# Prediction: flicker counts when escape takes two steps

An adsorbed atom hops between two equivalent sites at $10^9\ \mathrm{s^{-1}}$ and leaves the pair for good at $10^3\ \mathrm{s^{-1}}$. Each hop is one flicker, and $N$ is the number of flickers before escape. The orange curve follows from these constant rates; the dashed one belongs to an imagined atom that always stays exactly 1 ms.

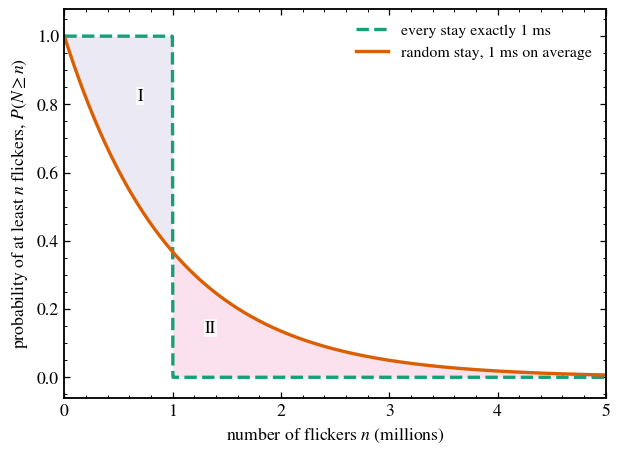

An atom with count $N$ contributes to $P(N\ge n)$ at every $n$ from 1 to $N$. Summing over $n$ therefore gives the mean, which is the area under the curve. Both curves have a mean of one million, so region I must equal region II, continued past the right-hand border.

Now read the height at which orange crosses the dashed vertical. In units of a million flickers, that number is also the area of region II. The reason is lack of memory: an atom that has reached one million flickers can still expect another million, so the area to the right is the surviving fraction times one million.

**The change.** Let the pair start closed. It opens irreversibly at $2\times10^3\ \mathrm{s^{-1}}$, and only then can the atom escape, also at $2\times10^3\ \mathrm{s^{-1}}$. The hop rate is the same in both states. The mean stay is still $0.5+0.5=1$ ms.

**The prediction.** The dashed curve stays where it is. With $x=n/10^6$, and neglecting the tiny Poisson scatter at fixed stay, the orange curve becomes

$$
P(N\ge n)\approx(1+2x)\,e^{-2x}.
$$

- It should leave the upper left corner horizontally, where the present curve descends at once, because two events must now happen before an atom is lost.
- It should cross the dashed vertical at $3e^{-2}\approx0.41$, higher than the crossing you read.
- It should run above the present curve until about 1.26 million flickers and below it from there on.

Regions I and II must remain equal, since the mean has not moved, but each shrinks to $2e^{-2}\approx0.27$ million. The crossing rises while the area beside it falls, so height and area no longer share one number.

Their ratio tells what the survivors are doing. At one million flickers, an atom still on the pair can expect only

$$
\frac{2e^{-2}}{3e^{-2}}=\frac23
$$

of a million more. Two thirds of these survivors are already in the open state, with half a million to come on average; one third are still closed, with a full million to come. The average is $\frac23\times\frac12+\frac13\times1=\frac23$. The mean count cannot tell this two-step exit from the original one, because both take 1 ms on average. The mismatch between the height at the dashed edge and the area beyond it can.